How does the heat-affected zone above a melting wire end respond when I change one parameter at a time? I take a semi-infinite model bonding wire with constant thermal diffusivity $\alpha$, uniform temperature over each cross-section, no side losses and no heat sources in the solid. A front at the melting temperature $T_m$ climbs at constant speed $v$; far above it the wire is at $T_0$. I define the zone as the solid at or above a recrystallisation threshold $T_r$ while the front advances, with $T_0<T_r<T_m$.

\paragraph{Zone length.}
With $z$ along the wire, I take the profile to be steady in $x=z-vt\ge 0$. The heat equation $\partial_t T=\alpha\,\partial_z^2T$ and its solution with these boundary values are
\begin{equation}
\alpha T''+vT'=0,\qquad T(x)=T_0+(T_m-T_0)\,e^{-x/\ell},\qquad \ell=\frac{\alpha}{v}.
\end{equation}
Setting $T(L)=T_r$ gives the zone length
\begin{equation}\label{eq:zone}
L=\frac{\alpha}{v}\ln\frac{T_m-T_0}{T_r-T_0}.
\end{equation}

\paragraph{Reasoning.}
Diffusion carries heat ahead while the front consumes the warmed solid, and their competition sets the scale $\ell$. Quadrupling $\alpha$ at fixed $v$ stretches the whole profile fourfold, so I predict $\Delta L=3L$. Doubling $v$ compresses it by half, so $\Delta L=-L/2$.

A higher threshold is crossed nearer the front and shortens the zone. A higher $T_m$ or $T_0$ raises the temperature at every $x>0$ and lengthens it. For the sizes I use the slopes
\begin{equation}\label{eq:slopes}
\begin{aligned}
\frac{\partial L}{\partial T_r}&=-\frac{\ell}{T_r-T_0},\qquad
\frac{\partial L}{\partial T_m}=\frac{\ell}{T_m-T_0},\\
\frac{\partial L}{\partial T_0}&=\frac{\ell}{T_r-T_0}-\frac{\ell}{T_m-T_0}.
\end{aligned}
\end{equation}
They sum to zero, because shifting all three temperatures together leaves $L$ unchanged. The threshold therefore has the strongest effect per kelvin: its slope balances the two positive ones.

\paragraph{Calculation.}
For the model I assume $\alpha=25$~mm$^2$/s, $v=0.1$~m/s, $T_m=2000$~K, $T_r=900$~K and $T_0=300$~K. Then $\ell=250$~$\mu$m and $L=260$~$\mu$m. In the table, predictions come from scaling for $\alpha$ and $v$, and from the slopes~\eqref{eq:slopes} times the step for the temperatures. Calculated changes come from re-evaluating Eq.~\eqref{eq:zone}.

\begin{center}
\begin{tabular}{lrrr}
Change & Predicted $\Delta L$ ($\mu$m) & Calculated $\Delta L$ ($\mu$m) & $\Delta L/L$ (\%)\\
\hline
$\alpha\to4\alpha$ & $781$ & $781$ & $300$\\
$v\to2v$ & $-130$ & $-130$ & $-50$\\
$T_r$ up 100~K & $-41.7$ & $-38.5$ & $-14.8$\\
$T_m$ up 100~K & $14.7$ & $14.3$ & $5.5$\\
$T_0$ up 100~K & $27.0$ & $30.4$ & $11.7$
\end{tabular}
\end{center}

All five signs agree with my reasoning, and the two scaling predictions are reproduced. The linear estimates overstate the magnitudes for $T_r$ and $T_m$, whose slopes weaken as their denominators grow. They understate the effect of preheating, since
\begin{equation}
\frac{\partial^2L}{\partial T_0^2}=\frac{\ell}{(T_r-T_0)^2}-\frac{\ell}{(T_m-T_0)^2}>0.
\end{equation}

To extend the comparison of linear and calculated changes beyond the table's 100~K step, I plot $\Delta L$ from Eq.~\eqref{eq:zone} as one temperature at a time rises from $T_0=300$~K, $T_r=900$~K or $T_m=2000$~K at fixed $\ell=250$~$\mu$m, with the linear estimates for the two stronger effects, $T_0$ and $T_r$. Preheating lengthens the zone ever faster as $T_0$ approaches the threshold, while raising $T_r$ shortens it by less than its slope predicts. The threshold thus has the strongest effect only for small steps, and preheating overtakes it for large ones.

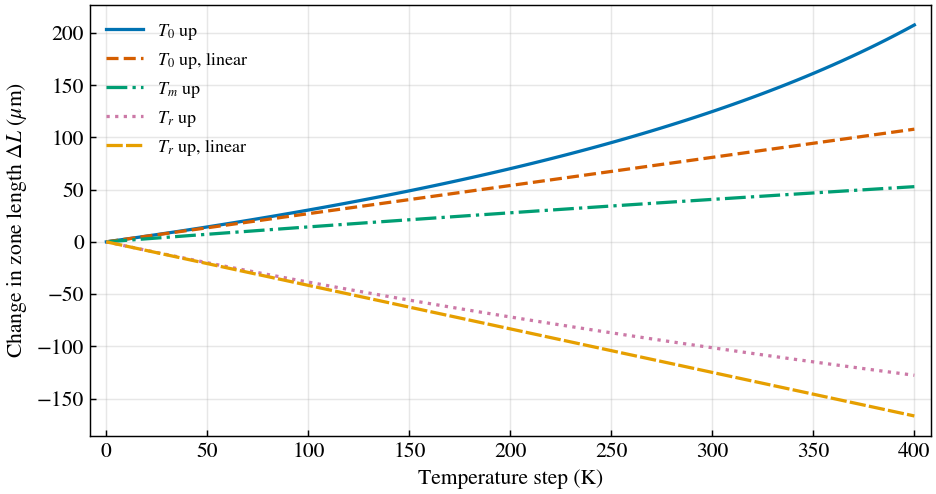

Because $L\propto1/v$, I can cancel a change in diffusivity or temperature by multiplying the speed by $1+\Delta L/L$. The preheated model wire recovers its original zone length at 0.112~m/s, and the wire with fourfold diffusivity at 0.400~m/s.